\section{The Fujikawa Jacobian at a finite regulator scale}

The Jacobian of a chiral rotation becomes independent of the regulator function when the regulator scale $M$ is sent to infinity at fixed field. Here $M$ is kept finite in two Euclidean dimensions. We derive the first correction and evaluate it for a model of gapped graphene, in which the gap fixes $M$.

\subsection{Conventions and the regulated Jacobian}

Space is a flat square torus of side $L$ with coordinates $\mathbf x=(x,y)$. An electron of charge $-e$, with $e>0$, moves in a smooth static magnetic field $-B(\mathbf x)\hat{\mathbf z}$ with vector potential $\mathbf A$. Set $\mathbf a=-e\mathbf A/\hbar$, so that
\begin{equation}
b=\partial_xa_y-\partial_ya_x=\frac{eB}{\hbar},\qquad
N=\frac{1}{2\pi}\int b\,d^2x=\frac{e\Phi}{2\pi\hbar},
\end{equation}
where $\Phi=\int B\,d^2x$ is the total flux. Flux quantisation on the torus makes $N$ an integer, which we take to be positive. With $\boldsymbol\Pi=-i\nabla-\mathbf a$ and the Pauli matrices, the Hermitian Dirac operator and the chirality matrix are
\begin{equation}
D=\sigma_x\Pi_x+\sigma_y\Pi_y,\qquad \gamma_5=\sigma_z .
\end{equation}
Both $D$ and $M$ are inverse lengths. The matrix $\gamma_5$ anticommutes with $D$, and $[\Pi_x,\Pi_y]=ib$ gives
\begin{equation}
D^2=\begin{pmatrix}H_+&0\\0&H_-\end{pmatrix},\qquad H_\pm=\boldsymbol\Pi^2\mp b .
\label{eq:square}
\end{equation}

The spectrum is discrete, $D\chi_n=\lambda_n\chi_n$, with orthonormal $\chi_n$. The fermion measure is the product of the differentials of the Grassmann coefficients of $\psi$ and $\bar\psi$ in this basis. Under $\psi\to e^{i\alpha\gamma_5}\psi$, $\bar\psi\to\bar\psi e^{i\alpha\gamma_5}$, with infinitesimal $\alpha(\mathbf x)$, each of the two sets of coefficients contributes an inverse determinant. Weighting each mode with $f(\lambda_n^2/M^2)$ gives the regulated Jacobian $J$:
\begin{equation}
\ln J=-2i\int\alpha\,\mathcal A\,d^2x,\qquad
\mathcal A(\mathbf x)=\operatorname{tr}\,\langle\mathbf x|\gamma_5f(D^2/M^2)|\mathbf x\rangle ,
\label{eq:jac}
\end{equation}
where the trace is over the two spinor components.

We admit regulators of the form
\begin{equation}
f(u)=\int_0^\infty g(s)\,e^{-su}\,ds ,
\end{equation}
where $g\ge0$ has unit integral and finite moments. Then $f(0)=1$, $f(\infty)=0$, and the $k$th moment of $g$ is $(-1)^kf^{(k)}(0)$. The spinor trace is taken before the integral over $s$, so that $\mathcal A$ is defined by
\begin{equation}
\mathcal A(\mathbf x)=\int_0^\infty g(s)\,G(\mathbf x,s/M^2)\,ds,\qquad
G(\mathbf x,t)=\langle\mathbf x|e^{-tH_+}-e^{-tH_-}|\mathbf x\rangle .
\label{eq:average}
\end{equation}

\subsection{Where the limit of infinite $M$ enters}

The index theorem follows from evaluating $\int\mathcal A\,d^2x$ in two ways. The first uses the spectrum. If $\lambda_n\ne0$, the function $\gamma_5\chi_n$ has eigenvalue $-\lambda_n$ and is orthogonal to $\chi_n$, so this mode drops out of the integral. The zero modes can be chosen with definite chirality. If $n_\pm$ of them have $\gamma_5=\pm1$, then
\begin{equation}
\int\mathcal A\,d^2x=n_+-n_-
\label{eq:index}
\end{equation}
for every $M$ and every admitted $f$. No limit has been taken in this step.

The second evaluation is local. For a smooth field on a compact space without boundary, the heat-kernel expansion theorem gives an asymptotic series for $t\to0$,
\begin{equation}
G(\mathbf x,t)\sim\kappa_0(\mathbf x)+t\,\kappa_1(\mathbf x)+t^2\kappa_2(\mathbf x)+\dots ,
\label{eq:heat}
\end{equation}
whose coefficients are rotationally invariant polynomials in $b$ and its derivatives at $\mathbf x$, independent of $L$. The field-free term $1/(4\pi t)$ of each heat kernel has cancelled in the difference. Since $G$ stays bounded at large $t$, the remainder after the term in $t^k$ is bounded by a constant times $t^{k+1}$ for all $t>0$. The series may therefore be averaged term by term in Eq.~\eqref{eq:average}:
\begin{equation}
\mathcal A=\kappa_0-\frac{f'(0)}{M^2}\,\kappa_1+\frac{f''(0)}{M^4}\,\kappa_2+O(M^{-6}).
\label{eq:series}
\end{equation}
The assumption enters here. The limit $M\to\infty$ at fixed $b(\mathbf x)$ removes every term but $\kappa_0$, and with them all dependence on $f$. Dropping the assumption requires $\kappa_1$, and $\kappa_2$ supplies the next term for comparison.

\subsection{The first correction}

Dimensions and a symmetry restrict the coefficients. The coefficient $\kappa_k$ has the dimension of an inverse length to the power $2k+2$; each factor $b$ counts two powers and each derivative one. Complex conjugation turns $H_+$ for the potential $\mathbf a$ into $H_-$ for the potential $-\mathbf a$, and the diagonal of a heat kernel is real. Hence $G$ is odd under $b\to-b$. It follows that $\kappa_0$ is a multiple of $b$, that $\kappa_1$ is a multiple of $\nabla^2b$, with $b^2$ excluded, and that $\kappa_2$ is a combination of $\nabla^4b$ and $b^3$.

Because the coefficients are local, they can be found on the infinite plane. In a uniform field $b>0$ the Landau levels of $H_+$ are $2bn$ and those of $H_-$ are $2b(n+1)$, with $n=0,1,2,\dots$. Each level has $b/2\pi$ states per unit area, so
\begin{equation}
G=\frac{b}{2\pi}\sum_{n=0}^\infty\left(e^{-2bnt}-e^{-2b(n+1)t}\right)=\frac{b}{2\pi}
\end{equation}
for all $t$. The coefficient of $b^3$ therefore vanishes. All three coefficients in Eq.~\eqref{eq:series} are linear in $b$, and first-order perturbation theory determines them for a field of any strength.

To first order, the terms of $\boldsymbol\Pi^2$ that contain $\mathbf a$ change both heat kernels equally and cancel in $G$. The terms $\mp b$ add. Duhamel's formula for the first variation of an exponential gives
\begin{equation}
G_{\rm lin}(\mathbf x,t)=2t\int_0^1d\xi\,\langle\mathbf x|e^{(1-\xi)t\nabla^2}\,b\,e^{\xi t\nabla^2}|\mathbf x\rangle .
\end{equation}
For a Fourier component $b=b_{\mathbf q}e^{i\mathbf q\cdot\mathbf x}$, insert plane waves of wave vector $\mathbf k$ and complete the square:
\begin{equation}
(1-\xi)(\mathbf k+\mathbf q)^2+\xi k^2=\bigl[\mathbf k+(1-\xi)\mathbf q\bigr]^2+\xi(1-\xi)q^2 .
\end{equation}
The Gaussian integral with measure $d^2k/(2\pi)^2$ yields $1/(4\pi t)$, and thus
\begin{equation}
G_{\rm lin}(\mathbf x,t)=\frac{b_{\mathbf q}e^{i\mathbf q\cdot\mathbf x}}{2\pi}\int_0^1e^{-\xi(1-\xi)tq^2}\,d\xi .
\label{eq:linear}
\end{equation}
The integrals of $\xi(1-\xi)$ and of $\xi^2(1-\xi)^2$ over the unit interval are $1/6$ and $1/30$. Expanding the exponential and replacing $q^2$ by $-\nabla^2$ gives
\begin{equation}
\kappa_0=\frac{b}{2\pi},\qquad \kappa_1=\frac{1}{2\pi}\frac{\nabla^2b}{6},\qquad \kappa_2=\frac{1}{2\pi}\frac{\nabla^4b}{60}.
\end{equation}
The density at finite regulator scale is therefore
\begin{equation}
\mathcal A=\frac{1}{2\pi}\left[b+\ell^2\nabla^2b+\frac{f''(0)}{60M^4}\nabla^4b\right]+O(M^{-6}),\qquad
\ell^2=-\frac{f'(0)}{6M^2}.
\label{eq:result}
\end{equation}

The first term is Fujikawa's density. With $F_{xy}=-F_{yx}=B$, $\epsilon_{xy}=1$ and summation over repeated indices, it reads $(e/4\pi\hbar)\,\epsilon_{ij}F_{ij}$. The second term is the first correction. It depends on the regulator through the length $\ell$, and $\ell^2$ is positive because $g\ge0$. It lowers the density where $\nabla^2b<0$ and raises it where $\nabla^2b>0$.

Inserting Eq.~\eqref{eq:result} into Eq.~\eqref{eq:jac} and integrating by parts twice gives
\begin{equation}
\ln J=-\frac{i}{\pi}\int b\,\bigl(\alpha+\ell^2\nabla^2\alpha\bigr)\,d^2x+O(M^{-4}).
\end{equation}
The correction changes the Jacobian of a local rotation and vanishes for constant $\alpha$. The same holds for constant $\alpha$ at every higher order: the right side of Eq.~\eqref{eq:index} does not depend on $M$, so each $\kappa_k$ with $k\ge1$ integrates to zero. What remains is the index theorem,
\begin{equation}
n_+-n_-=N=\frac{e\Phi}{2\pi\hbar}.
\label{eq:flux}
\end{equation}

The two numbers $n_\pm$ can be found separately. Let $\bar b=2\pi N/L^2$ be the mean field, and let the periodic function $\varphi$ solve $\nabla^2\varphi=b-\bar b$. In a suitable gauge $\mathbf a$ is a potential of the uniform field $\bar b$ plus $(-\partial_y\varphi,\partial_x\varphi)$. The solutions of $(\Pi_x\pm i\Pi_y)\chi=0$, which are the zero modes of chirality $\pm1$, are then $e^{\mp\varphi}$ times those of the uniform field. In the uniform field $H_-\ge2\bar b>0$. Hence $n_-=0$, and there are $n_+=N$ Aharonov--Casher zero modes, whatever the profile of the field.

\subsection{Gapped graphene: a physical regulator}

We model graphene by noninteracting Dirac electrons of velocity $v$ in two uncoupled valleys $\tau=\pm1$, with two degenerate spin states and no Zeeman term. The two sublattices have on-site energies $\pm\Delta$, with $\Delta>0$. The temperature is zero and the chemical potential lies at the centre of the gap. The Hamiltonian of valley $\tau$ is $\hbar v(\tau\sigma_x\Pi_x+\sigma_y\Pi_y)+\Delta\sigma_z$. Conjugating that of the valley $\tau=-1$ with $\sigma_y$, which leaves the particle density unchanged, brings both to the form
\begin{equation}
\mathcal H_\tau=\hbar v\,(D+\tau M\gamma_5),\qquad M=\frac{\Delta}{\hbar v}.
\end{equation}

A state of energy $E$ has occupation $\tfrac12-\tfrac12\operatorname{sgn}E$. Measured from half filling, the electron density per spin in one valley is thus
\begin{equation}
\rho_\tau=-\frac12\operatorname{tr}\,\langle\mathbf x|\operatorname{sgn}\mathcal H_\tau|\mathbf x\rangle
=-\frac12\operatorname{tr}\,\langle\mathbf x|\frac{D+\tau M\gamma_5}{\sqrt{D^2+M^2}}|\mathbf x\rangle ,
\end{equation}
where $\mathcal H_\tau^2=\hbar^2v^2(D^2+M^2)$ has been used. By Eq.~\eqref{eq:square} the square root is diagonal in the spinor indices, while $D$ is off-diagonal. The term with $D$ in the numerator therefore has zero trace, and
\begin{equation}
\rho_\tau=-\frac{\tau}{2}\,\mathcal A,\qquad f(u)=\frac{1}{\sqrt{1+u}},\qquad g(s)=\frac{e^{-s}}{\sqrt{\pi s}} .
\end{equation}
This $f$ belongs to the admitted class, with $f'(0)=-1/2$ and $f''(0)=3/4$. The electron densities $\rho_\tau$ of the two valleys sum to zero. Their difference, summed over spin, is the valley imbalance
\begin{equation}
\rho_{\rm v}=2(\rho_{-1}-\rho_{+1})=2\mathcal A .
\end{equation}
The Fujikawa density is here a ground-state density, and the Hamiltonian prescribes both $f$ and $M$. Equation~\eqref{eq:result} becomes
\begin{equation}
\rho_{\rm v}=\frac{e}{\pi\hbar}\left[B+\frac{\nabla^2B}{12M^2}+\frac{\nabla^4B}{80M^4}\right]+O(M^{-6}),
\label{eq:valley}
\end{equation}
and its integral is $2N$ for every value of the gap. For this regulator the part linear in the field can be summed to all orders in the gradients. Averaging Eq.~\eqref{eq:linear} with $g$ multiplies each Fourier component of $b/2\pi$ by
\begin{equation}
\int_0^1\frac{d\xi}{\sqrt{1+\xi(1-\xi)q^2/M^2}}=\frac{2M}{q}\arctan\frac{q}{2M}.
\label{eq:form}
\end{equation}

\subsection{Size of the correction at fixed flux}

Concentrate the flux in a Gaussian of width $w$,
\begin{equation}
B(r)=B_0\,e^{-\zeta},\qquad \zeta=\frac{r^2}{w^2},\qquad B_0=\frac{\Phi}{\pi w^2}=\frac{2\hbar N}{ew^2}.
\end{equation}
The profile is repeated with period $L$, and we take $L/w\to\infty$ in each term of the expansion. Then $\nabla^2B=4(\zeta-1)B/w^2$ and $\nabla^4B=16(\zeta^2-4\zeta+2)B/w^4$, so that
\begin{equation}
\rho_{\rm v}=\frac{eB(r)}{\pi\hbar}\left[1+\frac{\zeta-1}{3(Mw)^2}+\frac{\zeta^2-4\zeta+2}{5(Mw)^4}+O\bigl((Mw)^{-6}\bigr)\right].
\label{eq:gauss}
\end{equation}
This is an expansion for $Mw\to\infty$ at fixed $N$ and $\zeta$. The two corrections shown do not depend on $N$. Since the coefficient of $b^3$ in $\kappa_2$ vanishes, terms cubic in the field can first occur in $\kappa_3$, at relative order $N^2/(Mw)^6$.

At the centre the first and second relative corrections are
\begin{equation}
\delta_1=-\frac{4\ell^2}{w^2}=-\frac13\left(\frac{\hbar v}{\Delta w}\right)^2,\qquad
\delta_2=\frac25\left(\frac{\hbar v}{\Delta w}\right)^4 .
\label{eq:deltas}
\end{equation}
Halving the width at fixed flux multiplies both the peak field and $\delta_1$ by four. The Fourier transform of the profile is $b_{\mathbf q}=2\pi Ne^{-q^2w^2/4}$. With $p=qw$, Eq.~\eqref{eq:form} then gives the relative correction at the centre to all orders in the gradients and to first order in the field:
\begin{equation}
\delta_{\rm lin}=Mw\int_0^\infty e^{-p^2/4}\arctan\frac{p}{2Mw}\,dp-1 .
\end{equation}
For $y>0$ the function $\arctan y$ lies between $y-y^3/3$ and $y-y^3/3+y^5/5$. Integrating these bounds shows that $\delta_1<\delta_{\rm lin}<\delta_1+\delta_2$ for every width.

The relative correction at the centre, to first order in the field, is plotted against $Mw$ as $\delta_{\rm lin}$ and as its two bounds $\delta_1$ and $\delta_1+\delta_2$, none of which depends on $N$. The three curves merge for wide profiles. As $w$ decreases towards $1/M$, $\delta_1$ overestimates the reduction of the density and $\delta_1+\delta_2$ turns upward and changes sign, while $\delta_{\rm lin}$ stays negative between them.

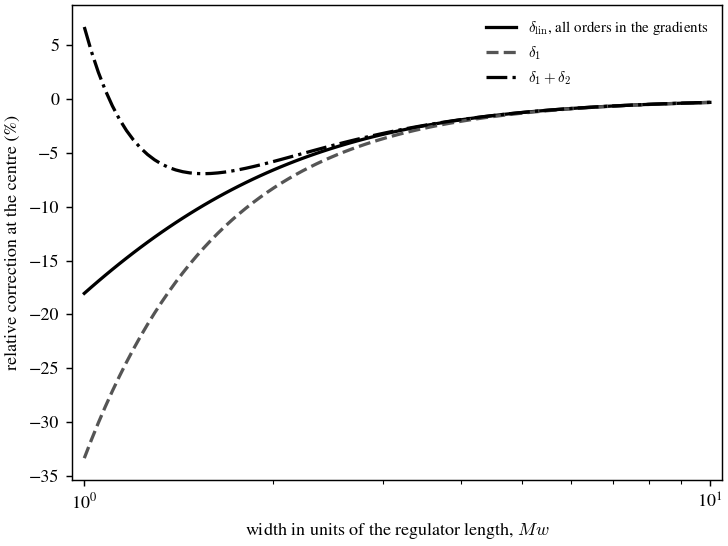

For numbers we assume the model parameters $v=1.0 \times 10^{6}$~m/s and $\Delta=30$~meV, so the results below are those of the model. They give $1/M=21.9$~nm and $\ell=6.33$~nm. The flux is held at $N=3$ quanta, and the width is varied.

\begin{center}
\begin{tabular}{cccccc}
\hline
$w$ (nm) & $B_0$ (T) & $Mw$ & $\delta_1$ (\%) & $\delta_2$ (\%) & $\delta_{\rm lin}$ (\%)\\
\hline
$100$ & $0.395$ & $4.56$ & $-1.60$ & $0.093$ & $-1.52$\\
$150$ & $0.176$ & $6.84$ & $-0.713$ & $0.018$ & $-0.696$\\
$200$ & $0.0987$ & $9.12$ & $-0.401$ & $0.0058$ & $-0.396$\\
\hline
\end{tabular}
\end{center}

In each row $\delta_2$ is less than a tenth of $|\delta_1|$. The size of $\delta_1$ is set by the length $\hbar v/\Delta$. If $M$ is instead a short-distance cutoff on the Dirac model, with $f(u)=e^{-u}$ and an assumed cutoff length $1/M=0.25$~nm, then $\ell^2=1/(6M^2)$. The first correction then lowers the central value of $\mathcal A$ for $w=100$~nm by $4.2$ parts per million.

In the gapped model, the first correction in Eq.~\eqref{eq:gauss} is negative for $r<w$ and positive for $r>w$. Since $\int_0^1(\zeta-1)e^{-\zeta}d\zeta=-\exp(-1)$ and the integral over all $\zeta$ vanishes, the valley imbalance that it moves outward across the circle $r=w$ is
\begin{equation}
Q=\frac{2N\exp(-1)}{3(Mw)^2}.
\end{equation}
To the same order, $\int r^2\nabla^2B\,d^2x=4\Phi$ gives the mean square radius of the imbalance,
\begin{equation}
\langle r^2\rangle=w^2+4\ell^2=w^2+\frac13\left(\frac{\hbar v}{\Delta}\right)^2 .
\end{equation}
For $w=100$~nm the first correction thus lowers the central density by $1.60$\%, moves an imbalance of $Q=0.0354$ electrons across the circle $r=w$, and adds $160$~nm$^2$ to the mean square radius. The total imbalance remains $2N$, and the number of zero modes of $D$ per spin and valley remains $N=e\Phi/2\pi\hbar$.